# Why does $1/M_w$ change with dose as $G_s/2-2G_x$, and how does that separate the two yields?

I am modelling chloromethylated polystyrene as a negative resist without acid catalysis. Radiation both cuts and crosslinks the chains, and I stop just below the gel dose. For a most probable starting distribution I want to use

$$\frac1{M_w}=\frac1{M_{w0}}+\left(\frac{G_s}{2}-2G_x\right)\kappa D,$$

where $\kappa$ converts the units of the dose $D$. But counting molecules gives me $G_s-G_x$. Where do the factors $1/2$ and $2$ come from? Is there a model small enough to solve by hand, and how do I get $G_s$ and $G_x$ separately?

---

## Answer

Your count gives the number average $M_n$. The weight average $M_w$ follows from a line with two kinds of marks on it, breaks and junctions, and one linear equation. The two averages contain different combinations of the yields, so together they determine both.

### Conventions and premises

$D$ is the absorbed energy per unit mass (in kGy, that is, kJ/kg). $G_s$ and $G_x$ are the numbers of main-chain scissions and of crosslinks per absorbed energy $E_0$ = 100 eV. A crosslink ties two chain points together and is counted once. The amounts per unit mass are then $G_s\kappa D$ and $G_x\kappa D$, with $\kappa=1/(N_AE_0)$ = 1.04 × 10⁻⁷ mol/J.

The premises are:

1. Chains are continuous lines, with length measured as molar mass $M$. No mass is lost or gained.
2. The initial number distribution is the most probable one, $e^{-M/M_{n0}}/M_{n0}$. With $\langle\cdot\rangle$ for the initial number average, $M_{w0}=\langle M^2\rangle/\langle M\rangle=2M_{n0}$.
3. Scissions and crosslink points fall independently and uniformly along the chains, with yields that do not depend on dose.
4. Crosslink points are paired at random into four-armed nodes, and finite molecules contain no rings.

### The model: two kinds of marks

Lay all the chains end to end. Their lengths are exponentially distributed, so the boundaries between them form a Poisson process of density $1/M_{n0}$. Scission adds an independent Poisson process of density $s=G_s\kappa D$. Together they form a single Poisson process of **breaks**, with density

$$a=\frac1{M_{n0}}+G_s\kappa D .$$

Each crosslink marks two points, so **junctions** have density

$$b=2G_x\kappa D .$$

Per unit mass there are $a$ linear pieces and $b/2$ crosslinks. Without rings, each crosslink reduces the number of molecules by one. Thus $1/M_n=a-b/2$, which is your count:

$$\frac1{M_n}=\frac1{M_{n0}}+(G_s-G_x)\kappa D. \tag{1}$$

### The weight average

$M_w$ is the mean mass of the molecule that contains a point chosen at random by mass. Start at such a point, walk in one direction, and call everything you can reach that way an *arm*. Let $A$ be its mean mass.

The first mark comes after a mean distance $1/(a+b)$. With probability $a/(a+b)$ it is a break, and the arm ends. With probability $b/(a+b)$ it is a junction, and three new arms begin: the continuation of your own chain and the two directions along the partner. A Poisson process has no memory, so each new arm has the same statistics as the first:

$$A=\frac1{a+b}+rA,\qquad r=\frac{3b}{a+b}.$$

Here $r$ is the mean number of new strands (stretches between marks) per strand. Summing over generations of strands gives, for $r<1$,

$$A=\frac1{a+b}\sum_{g=0}^\infty r^g=\frac1{a-2b}.$$

Two arms leave the starting point, so $M_w$ is twice $A$, and $1/M_w=a/2-b$. Inserting $a$ and $b$,

$$\boxed{\frac1{M_w}=\frac1{M_{w0}}+\left(\frac{G_s}{2}-2G_x\right)\kappa D.} \tag{2}$$

No expansion in dose was made. The $1/2$ comes from the two arms. A junction turns one arm into three, a net gain of two that cancels this $1/2$ in the crosslinking term. The remaining factor of two is there because each crosslink marks two points.

By the Galton–Watson extinction theorem, an arm has a nonzero probability of being infinite if and only if $r>1$. The gel point is therefore $r=1$, or $a=2b$. It is reached if $4G_x>G_s$, at the dose

$$D_g=\frac{1}{\kappa M_{w0}\,(2G_x-G_s/2)},\qquad\text{so that}\qquad M_w=\frac{M_{w0}}{1-D/D_g}.$$

Equations (1) and (2) hold under premises 1–4 for $D<D_g$. As $D\to D_g$, $M_w$ diverges while $M_n$ tends to the finite value $4/(3a)$.

### Separating the yields

Let $S_n$ and $S_w$ be the slopes of $1/M_n$ and $1/M_w$ against $\kappa D$. Then $S_n=G_s-G_x$ and $S_w=G_s/2-2G_x$, with the solution

$$G_s=\frac{4S_n-2S_w}{3},\qquad G_x=\frac{S_n-2S_w}{3}. \tag{3}$$

### Numbers just below the gel dose

As a model of your resist, assume $M_{n0}$ = 50 kg/mol, $G_s$ = 0.4 and $G_x$ = 2. The results below belong to this model and are not measured properties of chloromethylated polystyrene. The gel dose is 25.4 kGy.

| $D$ (kGy) | $r$ | $M_n$ (kg/mol) | $M_w$ (kg/mol) |
|---|---|---|---|
| 0 | 0 | 50.0 | 100 |
| 10 | 0.506 | 54.5 | 165 |
| 20 | 0.854 | 59.9 | 471 |
| 24 | 0.965 | 62.4 | 1826 |

The last row lies at $D/D_g$ = 0.945. Treating the first and last rows as readings gives $S_n$ = −1.60 and $S_w$ = −3.80, and (3) returns $G_s$ = 0.400 and $G_x$ = 2.

The $M_w$ column alone cannot do this. A resist with no scission and $G_x$ = 1.90 has the same $S_w$, hence the same $M_w$ at each dose and the same gel dose. Its $M_n$ in the last row, however, would be 65.5 kg/mol.

The plot below shows $1/M_n$ and $1/M_w$ against dose for the model resist ($G_s$ = 0.4, $G_x$ = 2) and for this resist without scission, both starting from $M_{n0}$ = 50 kg/mol. They share one line for $1/M_w$, which falls to zero at $D_g$ = 25.4 kGy. Only the lines for $1/M_n$, whose slopes are set by $G_s-G_x$, tell the two apart, and the gap between them is small even at the gel dose.

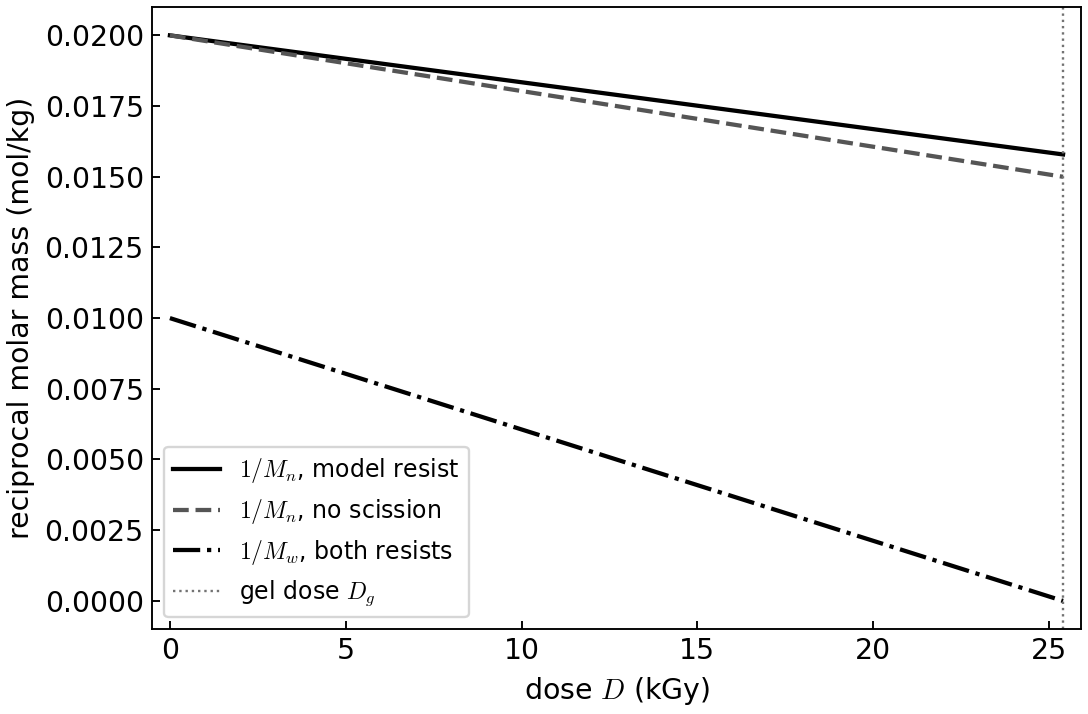

The two readings also carry errors differently. If a reading $M$ at dose $D$ is too high by a factor $1+\epsilon$, its slope shifts by $-\epsilon/[(1+\epsilon)M\kappa D]$. For $\epsilon$ = 1 % in the last row:

| Reading in error | Inferred $G_s$ | Inferred $G_x$ |
|---|---|---|
| $M_n$ | 0.315 | 1.979 |
| $M_w$ | 0.401 | 2.001 |

By (3), the same relative error shifts $G_s$ by $2M_w/M_n$ times as much when it is in $M_n$ as when it is in $M_w$. In the last row this factor is 58.5.

### Comparison with the general statement

Now drop the second premise and keep the others. Equation (1) is unchanged, because it rests on counting.

Let $M_p$ be the weight average of the linear pieces after scission, with the crosslinks ignored. The piece containing a random point has mean mass $M_p$ and carries on average $bM_p$ junctions. Each leads to a random point on another piece, and so to a further mean mass $M_w$. Hence $M_w=M_p+bM_pM_w$, and for $bM_p<1$

$$\frac1{M_w}=\frac1{M_p}-2G_x\kappa D. \tag{4}$$

Two points $x$ and $y$ on an initial chain stay on the same piece with probability $e^{-s|x-y|}$. Therefore

$$M_p=\frac1{M_{n0}}\left\langle\int_0^M\!\!\int_0^M e^{-s|x-y|}\,dx\,dy\right\rangle=\frac{2\,\langle sM-1+e^{-sM}\rangle}{s^2M_{n0}}. \tag{5}$$

For the most probable distribution, $\langle e^{-sM}\rangle=1/(1+sM_{n0})$. Then $M_p=2/a$, and (4) coincides with the two-mark result (2) at each dose below gelation.

For another distribution with finite moments, expanding (5) gives

$$\frac1{M_p}=\frac1{M_{w0}}+\frac{M_{z0}}{3M_{w0}}\,s+O(s^2),\qquad M_{z0}=\frac{\langle M^3\rangle}{\langle M^2\rangle}.$$

So the term $-2G_x$ is independent of the starting distribution, while the coefficient of $G_s$ depends on it. The most probable distribution has $M_{z0}/M_{w0}=3/2$, which restores the $1/2$. Chains of equal length have $M_{z0}/M_{w0}=1$ and an initial slope $S_w=G_s/3-2G_x$.

With the same $M_{w0}$ and yields as above, (4) and (5) make chains of equal length gel at 25.0 kGy. At 24 kGy they have $M_w$ = 2600 kg/mol, against 1826 kg/mol for the most probable distribution. Applying (3) to their initial slopes would return $\tfrac{10}{9}G_s$ in place of $G_s$, and $G_x+\tfrac19G_s$ in place of $G_x$.